# Confinement mass and density-of-states mass of a tilted valley in a thin film

## Premises and conventions

I consider one conduction valley in a film of thickness $d$ with unit normal $\hat n$. The premises are:

1. Near the valley minimum the bulk energy is quadratic, with a real, symmetric, positive definite mass tensor $M$. Energies are measured from the bulk minimum and wave vectors from its position:
$$E(\mathbf k)=\frac{\hbar^2}{2}\,\mathbf k^{T}M^{-1}\mathbf k .$$
2. $M$ is the same everywhere in the film, and the envelope function $\psi$ obeys the effective-mass equation obtained from $\mathbf k\to-i\nabla$.
3. The walls are hard: $\psi=0$ at $z=0$ and at $z=d$, where $z$ runs along $\hat n$.
4. Different valleys are uncoupled, and each level holds two spin states of equal energy.
5. In the plane the film is a periodic box of area $A$, and I take $A\to\infty$ when counting states.

I choose orthonormal axes $\hat e_1,\hat e_2,\hat n$. In these axes I write the inverse mass tensor in blocks,
$$M^{-1}=\begin{pmatrix}P & \mathbf w\\ \mathbf w^{T} & 1/m_z\end{pmatrix},\qquad \frac1{m_z}=\hat n^{T}M^{-1}\hat n .$$
Here $P$ is a $2\times2$ matrix and $\mathbf w$ is a vector with two components. The number $1/m_z$ is positive because $M^{-1}$ is positive definite. The vector $\mathbf w$ is the off-diagonal part that couples motion along $z$ to motion in the plane. It vanishes when $\hat n$ is a principal axis of $M$, and I keep it throughout.

The claim to be proved has two parts. The hard-wall levels contain $m_z$ as defined here, and every subband has the in-plane density-of-states mass
$$m_d=\sqrt{\frac{\det M}{m_z}} .$$

## Step 1: reduction to one dimension

The Hamiltonian is invariant under in-plane translation, so I set $\psi=e^{i\boldsymbol\kappa\cdot\boldsymbol\rho}\,\varphi(z)$, with in-plane position $\boldsymbol\rho$ and in-plane wave vector $\boldsymbol\kappa$. With the abbreviation $c=\mathbf w\cdot\boldsymbol\kappa$, the effective-mass equation becomes
$$\frac{\hbar^2}{2}\left[-\frac{1}{m_z}\varphi''-2ic\,\varphi'+\boldsymbol\kappa^{T}P\boldsymbol\kappa\,\varphi\right]=E\varphi,\qquad \varphi(0)=\varphi(d)=0 .$$
The factor 2 in the middle term arises because $\mathbf w$ occurs twice in the symmetric tensor.

A single sine does not solve this equation when $c\neq0$, since the first derivative turns the sine into a cosine. I therefore remove the first derivative before using the boundary conditions.

## Step 2: removing the first derivative

I substitute
$$\varphi(z)=e^{-iqz}\chi(z),\qquad q=m_z c .$$
The derivatives are
$$\varphi'=e^{-iqz}(\chi'-iq\chi),\qquad \varphi''=e^{-iqz}(\chi''-2iq\chi'-q^2\chi).$$
Since $c=q/m_z$, the first two terms in the bracket of Step 1 give
$$\frac{e^{-iqz}}{m_z}\left[-\chi''+2iq\chi'+q^2\chi-2iq\chi'-2q^2\chi\right]
=\frac{e^{-iqz}}{m_z}\left[-\chi''-q^2\chi\right].$$
The first derivatives cancel, and a term $-q^2/m_z=-m_zc^2$ remains. It is quadratic in $\boldsymbol\kappa$ and joins the in-plane energy:
$$-\frac{\hbar^2}{2m_z}\chi''=\left[E-\frac{\hbar^2}{2}\boldsymbol\kappa^{T}S\boldsymbol\kappa\right]\chi,\qquad S=P-m_z\,\mathbf w\mathbf w^{T}.$$
The phase factor has modulus one, so the boundary conditions become $\chi(0)=\chi(d)=0$.

## Step 3: the levels

The solutions for $\chi$ are $\sin(\nu\pi z/d)$ with $\nu=1,2,3,\dots$, and hence
$$E_\nu(\boldsymbol\kappa)=\frac{\hbar^2\pi^2\nu^2}{2m_zd^2}+\frac{\hbar^2}{2}\boldsymbol\kappa^{T}S\boldsymbol\kappa .$$
No level is missing: the sines are complete on $0<z<d$, and multiplication by $e^{-iqz}$ is a unitary operation at each fixed $\boldsymbol\kappa$. This proves the first part of the claim. It also shows that the in-plane tensor $S$ is the same for all $\nu$.

The phase has a direct meaning. The velocity along the normal is $\hbar(k_z/m_z+c)$ with $k_z=-i\,d/dz$. Since $\chi$ is real and vanishes at both walls, the mean of $k_z$ in the state $\varphi$ is $-q$. The mean normal velocity is then $\hbar(-q/m_z+c)=0$, as a stationary state between two impenetrable walls requires.

I check the sign of the extra term by a separate route, in which the phase substitution is not used. I take $d=\pi$, $\hbar^2/2=1$, $1/m_z=2$ and $c=1$, and leave out the constant $\boldsymbol\kappa^{T}P\boldsymbol\kappa$. In the normalised sine basis the Hamiltonian of Step 1 has the matrix elements
$$H_{\mu\nu}=2\mu^2\delta_{\mu\nu}-2i\,\frac{4\mu\nu}{\pi(\mu^2-\nu^2)}\quad(\text{second term for }\mu+\nu\text{ odd, zero otherwise}).$$
The formula of Step 3 predicts $2\nu^2-1/2$, that is $3/2$ and $15/2$ for the two lowest levels. Diagonalising the matrix with forty sine functions gives 1.5000 and 7.5000.

## Step 4: what the in-plane tensor is

Completing the square in the bulk energy gives
$$\mathbf k^{T}M^{-1}\mathbf k=\frac{1}{m_z}\left(k_z+m_z\,\mathbf w\cdot\boldsymbol\kappa\right)^2+\boldsymbol\kappa^{T}S\boldsymbol\kappa .$$
So $\boldsymbol\kappa^{T}S\boldsymbol\kappa$ is the minimum of the bulk quadratic form over $k_z$ at fixed $\boldsymbol\kappa$. For $\boldsymbol\kappa\neq0$ this minimum is positive, which makes $S$ positive definite.

The same statement has a geometric form. The ellipse $\boldsymbol\kappa^{T}S\boldsymbol\kappa\le b^2$ is the shadow of the ellipsoid $\mathbf k^{T}M^{-1}\mathbf k\le b^2$, projected along $\hat n$ onto the film plane. The ellipse $\boldsymbol\kappa^{T}P\boldsymbol\kappa\le b^2$, which results if $\mathbf w$ is dropped, is the cut through the ellipsoid at $k_z=0$. A shadow contains the cut, so dropping $\mathbf w$ can never enlarge the area that counts the states.

The inverse of $S$ can be read off from $M$ itself. I solve $M^{-1}(\mathbf u,s)^{T}=(\mathbf f,0)^{T}$, where $\mathbf u$ and $\mathbf f$ lie in the plane:
$$P\mathbf u+\mathbf w s=\mathbf f,\qquad \mathbf w\cdot\mathbf u+\frac{s}{m_z}=0 .$$
The second equation gives $s=-m_z\,\mathbf w\cdot\mathbf u$, and the first then reads $S\mathbf u=\mathbf f$. Multiplying the original equation by $M$ gives $\mathbf u=M_\parallel\mathbf f$, where $M_\parallel$ is the in-plane $2\times2$ block of $M$. Therefore
$$S^{-1}=M_\parallel .$$
The in-plane motion takes its masses from the block of $M$, while the confinement takes its mass from the diagonal element of $M^{-1}$.

## Step 5: the determinant

I subtract $m_z\mathbf w$ times the last row of $M^{-1}$ from its first two rows. This leaves the determinant unchanged and produces
$$\det M^{-1}=\det\begin{pmatrix}P-m_z\mathbf w\mathbf w^{T} & 0\\ \mathbf w^{T} & 1/m_z\end{pmatrix}=\frac{\det S}{m_z}.$$
With $\det M^{-1}=1/\det M$ this is
$$\det S=\frac{m_z}{\det M}.$$

## Step 6: counting states

In subband $\nu$, the states with energy up to $\varepsilon$ above the subband bottom satisfy $\boldsymbol\kappa^{T}S\boldsymbol\kappa\le 2\varepsilon/\hbar^2$. The substitution $\boldsymbol\eta=S^{1/2}\boldsymbol\kappa$ maps this ellipse onto a disc of area $2\pi\varepsilon/\hbar^2$, with $d^2\kappa=d^2\eta/\sqrt{\det S}$. The ellipse thus has the area
$$\frac{2\pi\varepsilon}{\hbar^2\sqrt{\det S}} .$$
There is one $\boldsymbol\kappa$ per area $(2\pi)^2/A$ of the wave-vector plane, and each carries two spin states. The number of states per film area is therefore
$$\frac{2}{(2\pi)^2}\,\frac{2\pi\varepsilon}{\hbar^2\sqrt{\det S}}=\frac{\varepsilon}{\pi\hbar^2\sqrt{\det S}} .$$
Its derivative with respect to $\varepsilon$ is the density of states per area and energy. I define $m_d$ by equating this to the isotropic form $m_d/(\pi\hbar^2)$ and use Step 5:
$$m_d=\frac{1}{\sqrt{\det S}}=\sqrt{\frac{\det M}{m_z}} .$$
This proves the second part of the claim. No assumption about the direction of $\hat n$ relative to the principal axes of $M$ has entered.

Written as $m_z m_d^2=\det M$, the result fixes a trade-off. The determinant does not change under rotation, so a turn of the film that raises one of the two masses lowers the other.

## Step 7: valleys with a rotation axis

Let the valley be an ellipsoid of revolution about the unit vector $\hat a$, with longitudinal mass $m_l$ and transverse mass $m_t$:
$$M=m_t\,\mathbb 1+(m_l-m_t)\,\hat a\hat a^{T},\qquad M^{-1}=\frac{1}{m_t}\mathbb 1+\left(\frac1{m_l}-\frac1{m_t}\right)\hat a\hat a^{T}.$$
With $\cos\theta=\hat n\cdot\hat a$ and $\det M=m_lm_t^2$, the general formulas give
$$\frac1{m_z}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t},\qquad
m_d=\sqrt{m_t\left(m_t\cos^2\theta+m_l\sin^2\theta\right)} .$$
The principal in-plane masses are the eigenvalues of $M_\parallel$. The projection of $\hat a$ onto the plane has length $\sin\theta$, so they are $m_t+(m_l-m_t)\sin^2\theta$ along this projection and $m_t$ perpendicular to it. Their product is $m_d^2$.

## Step 8: L valleys and the (100) film

The L points of a face-centred cubic lattice lie along the eight directions $\langle111\rangle$. Opposite points differ by a reciprocal lattice vector, which leaves four distinct valleys with axes
$$\hat a=\frac{1}{\sqrt3}(1,\pm1,\pm1).$$
The threefold rotation axis through each L point reduces the mass tensor to the form of Step 7.

For a (100) film, $\hat n=(1,0,0)$ and $\cos^2\theta=1/3$ for all four valleys. They share one ladder of levels, with
$$m_z=\frac{3m_lm_t}{m_t+2m_l},\qquad m_d=\sqrt{\frac{m_t(m_t+2m_l)}{3}} .$$
The in-plane axes are $\hat e_1=(0,1,0)$ and $\hat e_2=(0,0,1)$. The coupling vector is
$$\mathbf w=\frac13\left(\frac1{m_l}-\frac1{m_t}\right)(\pm1,\pm1),$$
which is nonzero for every valley when $m_l\neq m_t$. The larger in-plane mass, for $m_l>m_t$, is $(m_t+2m_l)/3$. It points along $[011]$ for two valleys and along $[01\bar1]$ for the other two.

**The cost of dropping $\mathbf w$.** The cut at $k_z=0$ would give the mass $m_{\rm cut}=1/\sqrt{\det P}$. In the (100) film $P$ has the eigenvalues $1/m_t$ and $(m_l+2m_t)/(3m_lm_t)$, so
$$m_{\rm cut}=m_t\sqrt{\frac{3m_l}{m_l+2m_t}},\qquad
\left(\frac{m_d}{m_{\rm cut}}\right)^2=\frac{(m_t+2m_l)(m_l+2m_t)}{9m_lm_t}=1+\frac{2(m_l-m_t)^2}{9m_lm_t}.$$
The ratio exceeds one whenever the two masses differ.

**The place of (100) among the orientations.** For any unit normal $\hat n=(n_1,n_2,n_3)$ the cross terms cancel in the sum over the four valleys:
$$\sum_{\hat a}(\hat n\cdot\hat a)^2=\frac13\sum_{\pm,\pm}(n_1\pm n_2\pm n_3)^2=\frac43 .$$
The average of $1/m_z$ over the valleys is therefore the same for every film orientation. The lowest level of the film belongs to the smallest $1/m_z$, which cannot exceed the average. Equality requires four equal values of $(n_1\pm n_2\pm n_3)^2$ when $m_l\ne m_t$. This forces $n_1n_2=n_1n_3=n_2n_3=0$, so $\hat n$ is a cube axis. At fixed thickness and $m_l\neq m_t$, the (100) film and its cubic equivalents thus have the highest first level of all orientations.

## Numerical illustration: a model of germanium L valleys in a (100) film

I assume the masses $m_l=$ 1.6 $m_0$ and $m_t=$ 0.08 $m_0$, where $m_0$ is the free-electron mass. The numbers below are therefore those of a model film with L valleys, not measured properties of germanium. The film is 6 nm thick, holds 5 × 10¹² electrons per $\mathrm{cm^2}$, and is at zero temperature. The electrons occupy the L valleys and do not interact, and the potential between the walls is flat.

The masses follow from Step 8:

| quantity | value in units of $m_0$ |
|---|---|
| confinement mass $m_z$ | 0.117 |
| smaller in-plane mass $m_t$ | 0.08 |
| larger in-plane mass $(m_t+2m_l)/3$ | 1.09 |
| density-of-states mass $m_d$ | 0.296 |
| mass $m_{\rm cut}$ with $\mathbf w$ dropped | 0.132 |

The first level lies at
$$E_1=\frac{\hbar^2\pi^2}{2m_zd^2},$$
which is 89.2 meV above the bulk valley minimum. The second subband starts $3E_1$ higher, a spacing of 268 meV.

Four valleys with two spin states each give the density of states $4m_d/(\pi\hbar^2)$ in the first subband, which is 4.94 × 10¹⁴ per eV and $\mathrm{cm^2}$. The given electron density fills this subband up to
$$E_F-E_1=\frac{\pi\hbar^2n_s}{4m_d},$$
where $n_s$ is the electron density per area. This is 10.1 meV, less than the spacing to the second subband, so the use of a single subband is consistent.

With $\mathbf w$ dropped, the same density would require a filling energy of 22.6 meV, larger by the factor $m_d/m_{\rm cut}=$ 2.24. The level $E_1$ would be unchanged, because the mass tensor enters it through $m_z$ alone: in this film the off-diagonal terms act on the filling of the subband and leave its bottom where it was.

The angle $\theta$ between the film normal and the valley axis is varied here, with the masses held at $m_l=$ 1.6 $m_0$ and $m_t=$ 0.08 $m_0$; the vertical line marks the (100) film at 54.7°. As $\theta$ grows, the confinement mass $m_z$ falls while the density-of-states mass $m_d$ rises. The mass $m_{\rm cut}$ agrees with $m_d$ only at the two ends, where the normal is a principal axis and $\mathbf w$ vanishes, and lies below it in between.

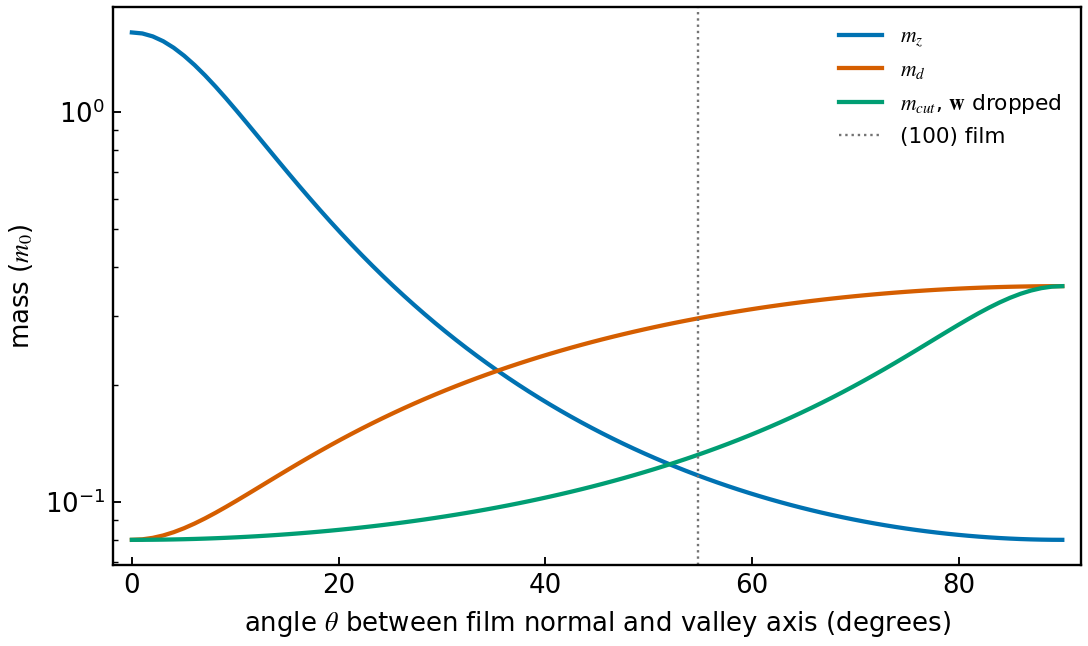

